**Where the delay law comes from.** A clock-buffer stage discharges a constant load $C$ from the supply voltage $V$ to $V/2$. Take a step input, a supply that is steady during the edge, and a constant drive current $I=k(V-V_t)^\alpha$, with the coefficient $k$, threshold $V_t$ and exponent $\alpha$ independent of $V$. Let $0<V_t<V$ and $1\le\alpha\le2$. The delay is charge divided by current:

$$t=\frac{CV}{2k(V-V_t)^\alpha}.$$

**Why the sensitivity is negative.** Differentiate $\ln t=\ln V-\alpha\ln(V-V_t)+\text{const}$ and put $r=V_t/V$:

$$S\equiv\frac{d\ln t}{d\ln V}=1-\frac{\alpha V}{V-V_t}=-\left(\alpha-1+\frac{\alpha r}{1-r}\right).$$

The 1 comes from the charge, the term $-\alpha V/(V-V_t)$ from the current. The bracket is positive, so the current wins: raising the supply shortens the delay. The magnitude $|S|$ increases with $r$, starting from $\alpha-1$ at $r\to0$ and diverging as $V\to V_t$.

**The question.** A low-threshold model buffer runs at $V_0$ = 0.9 V, with assumed values $V_t$ = 0.25 V, $\alpha$ = 1.3 and $t$ = 20 ps. How does its delay respond to a supply droop $V\to(1-\delta)V$ with $\delta$ = 5%? Predict how that response changes when, one at a time,

- (a) the supply is lowered to $V_a$ = 0.6 V;
- (b) the threshold is raised to an assumed 0.375 V;
- (c) the exponent is raised to an assumed 2, with $k$ adjusted to preserve the current at $V_0$;
- (d) the load is doubled.

**Reasoning first.** To first order, $\Delta t/t=|S|\delta$. The baseline has $S$ = −0.800, so the droop slows it by about 4.0%.

(a) Lowering the supply raises $r$ from 0.278 to 0.417. The buffer becomes slower, and $|S|$ grows by a factor of 1.54.

(b) Raising the threshold reduces the current and lengthens the delay. The new $r$ equals that of (a), so the fractional response must match (a).

(c) Since $\partial|S|/\partial\alpha=1/(1-r)$, the magnitude $|S|$ grows by 0.969, while the nominal delay is unchanged by construction.

(d) The load drops out of $S$. The fractional response stays the same, while $t$ and $\Delta t$ double.

**Which way the estimate errs.** For $(1-\delta)V>V_t$, the droop passes through voltages $u<V$ at which $|S(u)|>|S(V)|$. Hence

$$\frac{\Delta t}{t}>\ln\left(1+\frac{\Delta t}{t}\right)=\int_{(1-\delta)V}^{V}|S(u)|\,\frac{du}{u}>|S(V)|\,\delta.$$

The first-order estimate therefore understates the slowdown.

**Then the calculation.** Dividing the delay after the droop by the delay before it gives

$$\frac{\Delta t}{t}=(1-\delta)\left(\frac{1-r}{1-r-\delta}\right)^\alpha-1.$$

For the model buffer, with $S$ and $t$ taken before the droop:

| Case | $S$ | $t$ (ps) | First-order estimate (%) | $\Delta t/t$ (%) | $\Delta t$ (ps) |
|---|---|---|---|---|---|
| Baseline | −0.800 | 20.0 | 4 | 4.29 | 0.857 |
| (a) Lower supply | −1.23 | 29.8 | 6.14 | 6.74 | 2.01 |
| (b) Higher threshold | −1.23 | 26.4 | 6.14 | 6.74 | 1.78 |
| (c) Larger exponent | −1.77 | 20.0 | 8.85 | 9.66 | 1.93 |
| (d) Doubled load | −0.800 | 40.0 | 4 | 4.29 | 1.71 |

**Equal percentages, unequal picoseconds.** Scaling $V$ and $V_t$ together by $\lambda$ preserves $r$ but multiplies $t$ by $\lambda^{1-\alpha}$. Case (a) is case (b) scaled by $\lambda=V_a/V_0$, so its clock edge shifts further, by the factor $(V_0/V_a)^{\alpha-1}$ = 1.13. At fixed $V$, $C$, $k$ and $\alpha$, a lower threshold reduces both $t$ and $\Delta t/t$: the baseline edge shifts by 48% of the shift in (b).

The fractional slowdown climbs ever more steeply with $r$, as the curves show for a fixed droop of 5% with the baseline $\alpha$ = 1.3 and with $\alpha$ = 2 of case (c). The exact $\Delta t/t$ lies above the first-order estimate $|S|\delta$ throughout, and the gap widens with both $r$ and $\alpha$. Despite their different shifts in picoseconds, (a) and (b) share one point, 6.74% at $r$ = 0.417, on the same curve that gives the baseline 4.29% at $r$ = 0.278.

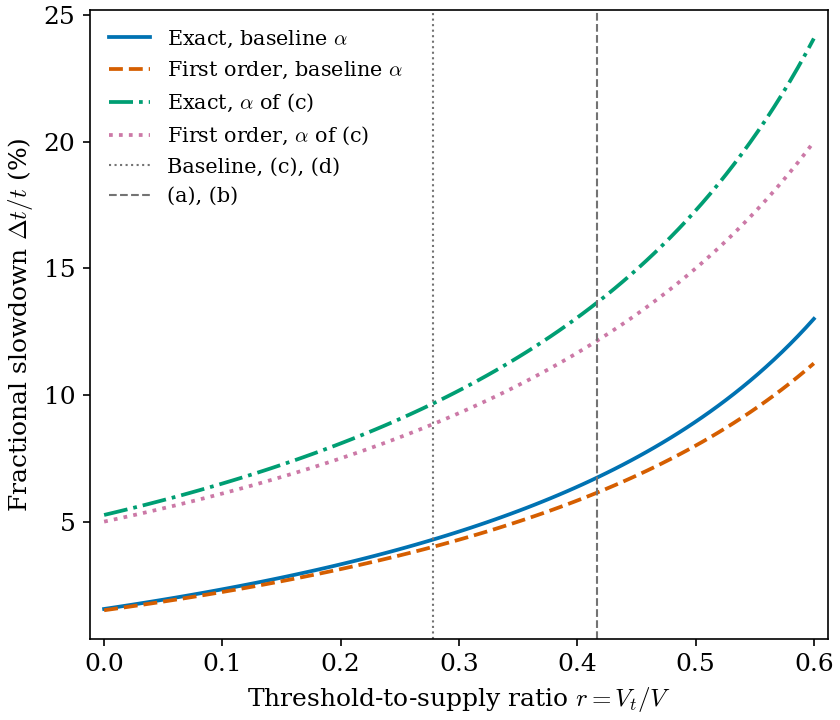

